\section{Temperature exponents from an inverse-power repulsion}

\subsection{Premises and dimensional analysis}

Let two molecules separated by $r$ repel with the pair potential
\begin{equation}
V(r)=K r^{-\nu},\qquad K>0,\quad \nu>1 .
\end{equation}
The gas is dilute, the motion is classical, and collisions are binary and elastic. Here $\mu$ is the viscosity, $D_{12}$ the binary diffusion coefficient, $n=p/k_BT$ the number density and $c=p/RT$ the molar concentration. In a mixture every pair has the same $\nu$, and composition is held fixed.

The collision term of the Boltzmann equation is bilinear in the distribution functions. At fixed gradients of velocity and mole fraction, $\mu$ and $nD_{12}$ are therefore independent of $n$. The quantities $K$ and $k_BT$ form one length,
\begin{equation}
r_T=\left(\frac{K}{k_BT}\right)^{1/\nu},
\end{equation}
the separation at which $V=k_BT$. With a molecular mass $m$, dimensions then require
\begin{equation}
\mu\propto\frac{\sqrt{m k_BT}}{r_T^{2}},\qquad
nD_{12}\propto\frac{\sqrt{k_BT/m}}{r_T^{2}} .
\end{equation}
The factors of proportionality contain $\nu$, mass ratios, ratios of the constants $K$ and the composition, none of which varies with $T$. Hence
\begin{equation}
\mu\propto T^{1/2+2/\nu},\qquad
D_{12}\propto \frac{T^{3/2+2/\nu}}{p},\qquad
cD_{12}\propto T^{1/2+2/\nu}.
\end{equation}
The product $cD_{12}$ is independent of pressure. The part $1/2$ comes from the molecular speed, the part $2/\nu$ from the shrinking collision diameter.

\subsection{Prefactors}

For impact parameter $b$ and relative kinetic energy $E$, put $\beta=b(E/K)^{1/\nu}$, and let $u$ be $(K/E)^{1/\nu}$ divided by the distance of closest approach. Energy conservation gives $\beta^2u^2+u^\nu=1$, and the deflection angle is
\begin{equation}
\chi=\pi-2\sqrt{1-u^\nu}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+u^\nu S_\nu(\theta)}},\qquad
S_\nu=\frac{\sin^2\theta-\sin^\nu\theta}{\cos^2\theta}.
\end{equation}
The cross sections are $Q^{(l)}=2\pi A_l(K/E)^{2/\nu}$ with
\begin{equation}
A_l=\int_0^\infty(1-\cos^l\chi)\,\beta\,d\beta
=\int_0^1(1-\cos^l\chi)\left[u^{-3}+\left(\tfrac{\nu}{2}-1\right)u^{\nu-3}\right]du .
\end{equation}
Inserting them in the first Chapman--Enskog approximation, with reduced mass $m_{12}$, yields
\begin{align}
\mu&=\frac{5\sqrt{\pi m k_BT}}{8\pi A_2\,\Gamma(4-2/\nu)}\left(\frac{k_BT}{K}\right)^{2/\nu},\\
D_{12}&=\frac{3\sqrt{2\pi k_BT/m_{12}}}{16\pi n A_1\,\Gamma(3-2/\nu)}\left(\frac{k_BT}{K}\right)^{2/\nu}.
\end{align}
The mass enters $D_{12}$ as $m_{12}^{-1/2}$. For $m_1\ll m_2$ this is $m_1^{-1/2}[1+m_1/(2m_2)+\dots]$, so the lighter partner sets the coefficient; the crossover is at $m_1=m_2$.

\subsection{Hard and soft limits of the repulsion}

\paragraph{Large $\nu$.} The angle tends to that of hard spheres, for which $A_1=1/2$ and $A_2=1/3$, and the exponent of $\mu$ tends to $1/2$. Between temperatures $T_1$ and $T_2$, with $\tau=T_2/T_1$,
\begin{equation}
\frac{\mu(T_2)}{\mu(T_1)}=\tau^{1/2}\left[1+\frac{2}{\nu}\ln\tau+\dots\right].
\end{equation}
The expansion parameter reaches one at $\nu=2\ln\tau$. A second crossover, independent of the temperature interval, lies at $\nu=4$: there speed and diameter contribute equally and $\mu\propto T$.

\paragraph{Small $\nu$.} For distant passages $u\to0$, and expansion of the angle gives
\begin{equation}
\chi\simeq a_\nu\beta^{-\nu},\qquad
a_\nu=\int_0^{\pi/2}\frac{1-\sin^\nu\theta}{\cos^2\theta}\,d\theta
=\frac{\sqrt\pi\,\Gamma\!\left(\frac{\nu+1}{2}\right)}{\Gamma\!\left(\frac{\nu}{2}\right)} .
\end{equation}
The integrand of $A_1$ then falls as $a_\nu^2\beta^{1-2\nu}/2$. Since $a_1=1$, the limit $\nu\to1^+$ has
\begin{equation}
A_1\simeq\frac{1}{4(\nu-1)},\qquad A_2\simeq\frac{1}{2(\nu-1)} .
\end{equation}
The exponent of $\mu$ approaches $5/2$ as $5/2-2(\nu-1)$, while its prefactor vanishes in proportion to $\nu-1$. This is why the premise $\nu>1$ is needed.

\subsection{Temperature: the effect of an attraction}

A pure inverse power contains no energy scale, so it has no crossover in $T$. An attractive term supplies one. Take
\begin{equation}
V=Kr^{-12}-K'r^{-6},\qquad K=4\varepsilon\sigma^{12},\quad K'=4\varepsilon\sigma^{6},
\end{equation}
with well depth $\varepsilon$. The ratio of attraction to thermal energy at $r_T$ is
\begin{equation}
\lambda=\frac{K'}{\sqrt{Kk_BT}}=\left(\frac{4\varepsilon}{k_BT}\right)^{1/2},
\end{equation}
and the crossover $\lambda=1$ lies at $T_x=4\varepsilon/k_B$.

For $\lambda\ll1$, a small change $\delta V$ at fixed $b$ and $E$ alters the angle by
\begin{equation}
\delta\chi=-\frac{d}{db}\int_{r_m}^{\infty}\frac{\delta V/E}{\sqrt{1-b^2/r^2-V_0/E}}\,dr ,
\end{equation}
where $V_0=Kr^{-12}$ and $r_m$ is its distance of closest approach. This follows from $\chi=\pi+2\,dN/db$, where $N$ is the integral of $\sqrt{1-b^2/r^2-V/E}$ over $r$ with its $b$-independent divergence removed. With $\Lambda=K'/\sqrt{KE}$ it reads $\delta\chi=\Lambda\,dJ/d\beta$, where
\begin{equation}
J=u^5\int_0^{\pi/2}\frac{\sin^4\theta\,d\theta}{\sqrt{1+u^{12}S_{12}}},\qquad
A_2'=\int_0^\infty\sin(2\chi)\,\frac{dJ}{d\beta}\,\beta\,d\beta .
\end{equation}
Thus $A_2$ changes by $\Lambda A_2'$. The thermal average over $E$ gives, to first order,
\begin{equation}
\mu=\mu_0(1-s\lambda),\qquad
s=\frac{A_2'\,\Gamma(10/3)}{A_2\,\Gamma(23/6)},\qquad
\frac{d\ln\mu}{d\ln T}=\frac23+\frac{s\lambda}{2},
\end{equation}
where $\mu_0$ is the purely repulsive value. Numerical integration gives $s=$ −0.154. The sign is negative: a weak attraction raises $\mu$ and lowers its temperature exponent. For $\lambda\gtrsim1$ this expansion has no small parameter.

\subsection{Pressure}

At high pressure the binary-collision premise is controlled by $nr_T^3\propto pT^{-1-3/\nu}$. If the density expansion starts linearly, dimensions fix its first correction as $\mu=\mu_0(1+B\,nr_T^3)$, with $B$ a function of $\nu$. The crossover scale is $p=k_BT/r_T^3$.

At low pressure, walls compete with the gas. For a labelled molecule of mass $m$ in a long tube of diameter $d$ with diffusely reflecting walls,
\begin{equation}
D_K=\frac d3\sqrt{\frac{8k_BT}{\pi m}},\qquad
p_K=\frac{pD_{12}}{D_K}\propto T^{1+2/\nu}.
\end{equation}
Assume that the resistances add, $1/D=1/D_{12}+1/D_K$. Then
\begin{equation}
D=\frac{D_{12}}{1+p_K/p}\simeq
\begin{cases}
D_{12}(1-p_K/p), & p\gg p_K,\\
D_K(1-p/p_K), & p\ll p_K .
\end{cases}
\end{equation}
The temperature exponent of $cD$ falls from $1/2+2/\nu$ to $-1/2$ across $p_K$, and in the lower regime $cD\propto p$.

Adding the resistances makes this fall gradual: at fixed pressure, $d\ln(cD)/d\ln T=1/2+2/\nu-(1+2/\nu)/(1+p/p_K)$, plotted against $p/p_K$ for $\nu=4$, $\nu=12$ and hard spheres. The curves share the limit $-1/2$ at low pressure, where the walls hide the softness of the repulsion, and separate towards their own values $1/2+2/\nu$ at high pressure. At $p=p_K$ each exponent is midway between its limits, at $1/\nu$.

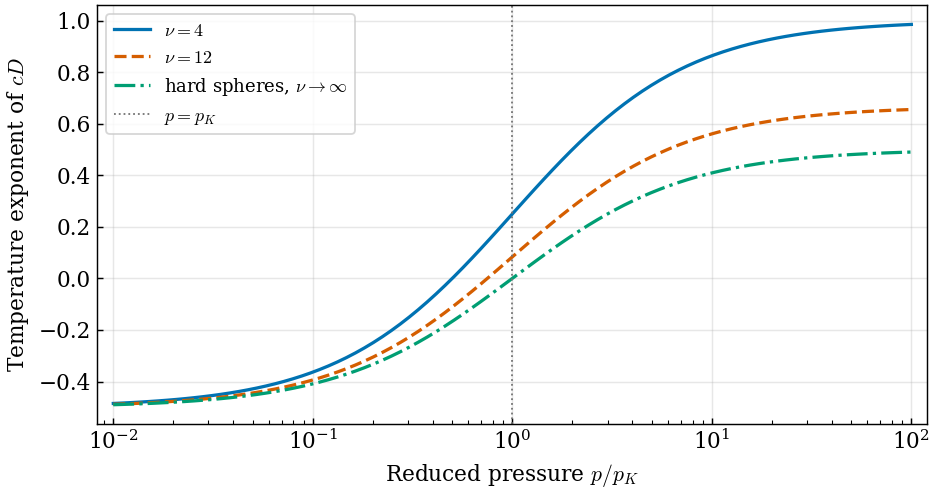

\subsection{Nitrogen in a furnace inlet}

Consider N$_2$, with $m=$ 28 amu, heated from 300 K to 1100 K at 100 Pa in an inlet tube of diameter 20 mm. The model assumes $\nu=12$, $\sigma=$ 0.36 nm and $\varepsilon/k_B=$ 100 K. The diffusing species is a labelled molecule with the same mass and potential, so $m_{12}=m/2$. The integrals give $A_1=$ 0.523 and $A_2=$ 0.422. With the repulsive term alone:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 300 K & 1100 K\\
\hline
$\mu$ (Pa\,s) & 1.75 × 10⁻⁵ & 4.15 × 10⁻⁵\\
$D_{12}$ (cm$^2$/s) & 213 & 1860\\
$cD_{12}$ (mol/(m\,s)) & 8.55 × 10⁻⁴ & 0.00203\\
$p_K$ (Pa) & 0.672 & 3.06\\
$\lambda$ for the added attraction & 1.15 & 0.603\\
\hline
\end{tabular}
\end{center}

Both $\mu$ and $cD_{12}$ grow by the factor $\tau^{2/3}=$ 2.38, whereas hard spheres give $\tau^{1/2}=$ 1.91. At fixed pressure $D_{12}$ grows by $\tau^{5/3}=$ 8.72. The softness factor $\tau^{1/6}=$ 1.24 compares with 1.22 from the first-order large-$\nu$ formula, whose crossover is at $\nu=$ 2.60.

The pressure lies above $p_K$ at both temperatures, and $nr_T^3=$ 1.2 × 10⁻⁶ at the cold end. The attraction crossover, $T_x=$ 400 K, falls inside the heating range. At the hot end the first-order shift of the viscosity exponent is −0.047. At the cold end $\lambda>1$, so the weak-attraction expansion is not justified there. The tabulated transport coefficients and the exponent $2/3$ therefore belong to the purely repulsive model.